\section{Shot-noise spectrum of a diffusion-smoothed interface}

Oxidant diffuses with coefficient $D$ through an oxide of thickness $X$ and reacts at the silicon with rate constant $k$, a length per time. Each reaction event removes a silicon volume $W$. The silicon surface recedes at the mean speed $v$, and $h(\mathbf x)$ is its displacement from the mean plane, counted positive into the silicon. For an interface of area $A$ the conventions are
\begin{equation}
h_{\mathbf q}=\int_A h\,e^{-i\mathbf q\cdot\mathbf x}\,d^2x,\qquad
S(q)=\frac{\langle|h_{\mathbf q}|^2\rangle}{A},\qquad
\sigma^2=\int\frac{d^2q}{(2\pi)^2}\,S(q).
\label{eq:conv}
\end{equation}
Two lengths recur: $L=D/k$ and $\ell(q)=L+1/q$.

The setting is a steam oxide of thickness $X=1000$ nm grown at 1100 $^\circ$C. It is represented by a model with the assumed parameters $L=50$ nm and $W=0.01$ nm$^3$. The interface sites form a square lattice of assumed spacing $a=0.4$ nm, and each site has one height. The quantity sought is the rms roughness $\sigma$ contributed by wave numbers from $q_0=0.02$ nm$^{-1}$ upward. In this model $kX/D=20$ and $q_0X=20$.

\subsection{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} A height mode decays at the rate $v/\ell(q)$, while the random events feed its spectrum at the rate $Wv$. Both rates are derived in the mended derivation below. With $s$ the mean depth of silicon consumed, $ds=v\,dt$, the balance is
\begin{equation}
\frac{dS}{ds}=W-\frac{2S}{\ell(q)} .
\label{eq:balance}
\end{equation}
Its stationary solution is
\begin{equation}
S(q)=\frac W2\left(\frac Dk+\frac1q\right).
\label{eq:S}
\end{equation}
The roughness is then taken as the integral over all wave numbers above $q_0$:
\begin{equation}
\sigma^2=\frac1{2\pi}\int_{q_0}^{\infty}q\,S(q)\,dq
=\frac W{4\pi}\int_{q_0}^{\infty}(Lq+1)\,dq=\infty .
\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
Wrong answer: the steam oxide has an interface of infinite rms roughness.

\subsection{The symptom}

The answer has lost its dependence on the inputs: halving $W$ or $L$ leaves it infinite. Stopping the integral at a finite wave number $Q$ shows how this happens:
\begin{equation}
\sigma_Q^2=\frac W{4\pi}\left[\frac L2\,(Q^2-q_0^2)+Q-q_0\right],
\qquad
\frac{\sigma_Q}{Q}\;\to\;\sqrt{\frac{WL}{8\pi}}\quad(Q\to\infty).
\label{eq:Q}
\end{equation}
The computed roughness grows in proportion to the upper limit and settles on no value.

A count of events exposes the contradiction. Starting from a flat interface, Eq.~(\ref{eq:balance}) at fixed $q$ gives
\begin{equation}
S(q,s)=\frac{W\ell}{2}\left(1-e^{-2s/\ell}\right).
\label{eq:flat}
\end{equation}
As $q\to\infty$ this tends to $(WL/2)(1-e^{-2s/L})$, which is positive for every $s>0$. The integral without an upper limit is therefore infinite after any consumed depth, however small.

Now consider the same start without smoothing. A site of area $a^2$ receives on average $sa^2/W$ events, and each event moves its height by $W/a^2$. For independent events the variance of the count equals its mean, so the variance of the height is
\begin{equation}
\left(\frac W{a^2}\right)^2\frac{sa^2}{W}=\frac{Ws}{a^2}.
\label{eq:count}
\end{equation}
This is finite, and smoothing lowers it. An infinite variance cannot follow from these events.

\subsection{The faulty line}

The fault is the upper limit $\infty$ in Eq.~(\ref{eq:wrong}). It treats the interface as having independent heights at arbitrarily close points. An interface of $A/a^2$ sites has $A/a^2$ heights and therefore the same number of independent modes. If $\mathbf G$ has components that are integer multiples of $2\pi/a$, then $e^{-i(\mathbf q+\mathbf G)\cdot\mathbf x_j}=e^{-i\mathbf q\cdot\mathbf x_j}$ at every site $\mathbf x_j$. Wave vectors beyond the first zone repeat modes that have already been counted.

\subsection{The mended derivation}

\paragraph{Premises.} Diffusion is quasi-steady, transport of oxidant by the motion of the oxide is left out, and the outer surface is flat with a fixed oxidant concentration. The molecules move independently and each ends in one reaction event, so for a given interface shape the events form a Poisson process. A reference plane lies in the oxide at a distance $d$ above the mean interface, with $d+h>0$ at all sites. Below this plane each site is fed through its own vertical oxide column. Above it, the concentration disturbance belonging to a height mode is represented by that mode's wave vector in the first zone. Finally, $d$ and $|h|$ are small compared with $L$, and $q(X-d)\gg1$. No condition is placed on the slope of the interface.

\paragraph{Smoothing.} Let $C_P$ be the concentration at the reference plane and $C_b$ that at the bottom of a column. The flux $J$, in molecules per projected area and time, satisfies
\begin{equation}
J=kC_b=\frac{D(C_P-C_b)}{d+h}
\quad\Longrightarrow\quad
J=\frac{D\,C_P}{L+d+h}.
\label{eq:column}
\end{equation}
Bars denote values for $h=0$, and $c$ is the disturbance of $C_P$ in a mode of wave number $q$. To first order,
\begin{equation}
\frac{\delta J}{\bar J}=\frac{c}{\bar C_P}-\frac{h}{L+d}.
\label{eq:lin}
\end{equation}
Above the plane the disturbance obeys Laplace's equation and vanishes at the outer surface $z=0$. It therefore varies as $\sinh(qz)/\sinh[q(X-d)]$. The flux towards the silicon changes by
\begin{equation}
\delta J=-Dq\coth[q(X-d)]\,c\;\to\;-Dq\,c .
\label{eq:feed}
\end{equation}
Since $\bar J=D\bar C_P/(L+d)$, this gives $c/\bar C_P=-(\delta J/\bar J)/[q(L+d)]$. Insertion in Eq.~(\ref{eq:lin}) yields
\begin{equation}
\frac{\delta J}{\bar J}=-\frac{h}{L+d+1/q}\;\simeq\;-\frac{h}{\ell(q)} .
\label{eq:resp}
\end{equation}
The local recession speed is $WJ$, with $W\bar J=v$. A height mode thus decays as $\partial h_{\mathbf q}/\partial t=-(v/\ell)\,h_{\mathbf q}$. Where the interface has advanced into the silicon, less oxidant arrives and the advance slows.

\paragraph{Noise.} On the site lattice the mode amplitude is $h_{\mathbf q}=a^2\sum_jh_j\,e^{-i\mathbf q\cdot\mathbf x_j}$. One event raises one height by $W/a^2$ and so changes $h_{\mathbf q}$ by $W$ times a phase factor. In a time $dt$ there are on average $Av\,dt/W$ events. Being independent, they add
\begin{equation}
W^2\,\frac{Av\,dt}{W}=AWv\,dt
\label{eq:noise}
\end{equation}
to $\langle|h_{\mathbf q}|^2\rangle$. Division by $A$ gives the source $Wv$, and the decay of the amplitude gives the loss $2vS/\ell$. With $ds=v\,dt$ this is Eq.~(\ref{eq:balance}). The speed has dropped out, even if it changes with time, and the solution approaches Eq.~(\ref{eq:S}) as $e^{-2s/\ell}$.

\paragraph{Approach to the stationary spectrum.} The consumed depth is a fixed fraction of the oxide thickness grown, and
\begin{equation}
\frac{\ell}{X}=\frac{D}{kX}+\frac1{qX}.
\label{eq:cond}
\end{equation}
A mode therefore has many decay lengths in which to settle when $kX/D$ and $qX$ are both much larger than 1. In the setting, let the consumed silicon depth be an assumed fraction 0.45 of the oxide thickness grown. During growth from $X/2$ to $X$, the slowest mode, $q=q_0$, retains a fraction 0.011 of its initial deviation from Eq.~(\ref{eq:S}).

\paragraph{Cutoff.} The density of modes in the plane of wave vectors is $A/(2\pi)^2$. The square zone is replaced by a disc of equal area, whose radius $q_a$ follows from the number of sites:
\begin{equation}
\frac{A}{(2\pi)^2}\,\pi q_a^2=\frac{A}{a^2}
\quad\Longrightarrow\quad
q_a=\frac{2\sqrt\pi}{a}.
\label{eq:qa}
\end{equation}
The mended roughness is
\begin{equation}
\sigma^2=\frac1{2\pi}\int_{q_0}^{q_a}q\,S(q)\,dq
=\frac W{4\pi}\left[\frac L2\,(q_a^2-q_0^2)+q_a-q_0\right].
\label{eq:right}
\end{equation}

The leading term can be checked on a single site. If the supply at the reference plane is held uniform, $\ell$ becomes $L$. The site variance then gains $W/a^2$ and loses $2\sigma^2/L$ per unit of consumed depth, so it settles at $WL/(2a^2)$. The term $WLq_a^2/(8\pi)$ in Eq.~(\ref{eq:right}) has the same value.

\subsection{Size of the error in the setting}

The cutoff is $q_a=8.86$ nm$^{-1}$, and Eq.~(\ref{eq:right}) gives
\begin{equation}
\sigma=1.25\ \text{nm}.
\label{eq:value}
\end{equation}
The wrong answer is infinite, so its error has no bound. The truncated integral of Eq.~(\ref{eq:Q}) shows how the error builds up:

\begin{center}
\begin{tabular}{ccc}
Upper limit $Q$ & $\sigma_Q$ (nm) & $\sigma_Q/\sigma$\\
\hline
$q_a$ & 1.25 & 1\\
$2q_a$ & 2.50 & 2.00\\
$10q_a$ & 12.5 & 9.98
\end{tabular}
\end{center}

Everything above the first row comes from no additional event and no additional site, since it counts existing modes again.

With the upper limit $2q_a$, the roughness at first rises above that of the same events without smoothing, which is impossible because smoothing lowers it. The curves start from a flat interface and show the rms roughness against the consumed depth $s$, from Eq.~(\ref{eq:count}) without smoothing and from the integral of Eq.~(\ref{eq:flat}) with it, for $L=50$ nm, $W=0.01$ nm$^3$, $a=0.4$ nm and $q_0=0.02$ nm$^{-1}$. With the upper limit $q_a$ the roughness stays below the unsmoothed curve and levels off at 1.25 nm.

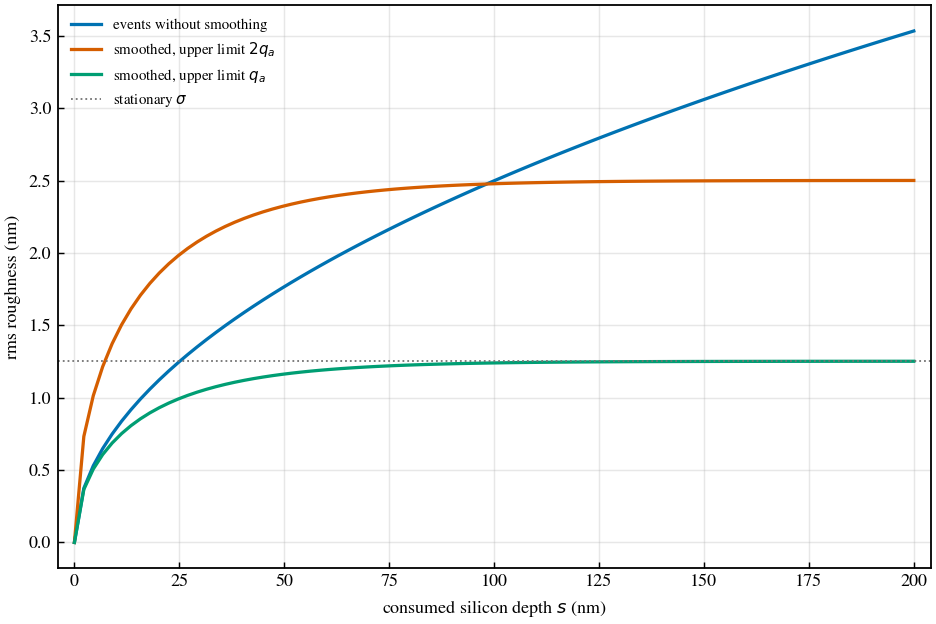

The mended value also permits a check of the premise on heights. The ratio $\sigma/L$ is 0.025. Keeping $d$ in Eq.~(\ref{eq:resp}) replaces $L$ by $L+d$ in the spectrum, which multiplies $S$ by less than $1+d/L$. For $d=4\sigma$ this raises $\sigma$ by less than 4.9 percent. The roughness in Eq.~(\ref{eq:value}) is the stationary value of the model with the assumed $L$, $W$ and $a$. Under the stated premises, the deviation of the spectrum from Eq.~(\ref{eq:S}) decays with the consumed depth $s$ as $e^{-2s/\ell(q)}$ for $q\ge q_0$ in the first zone.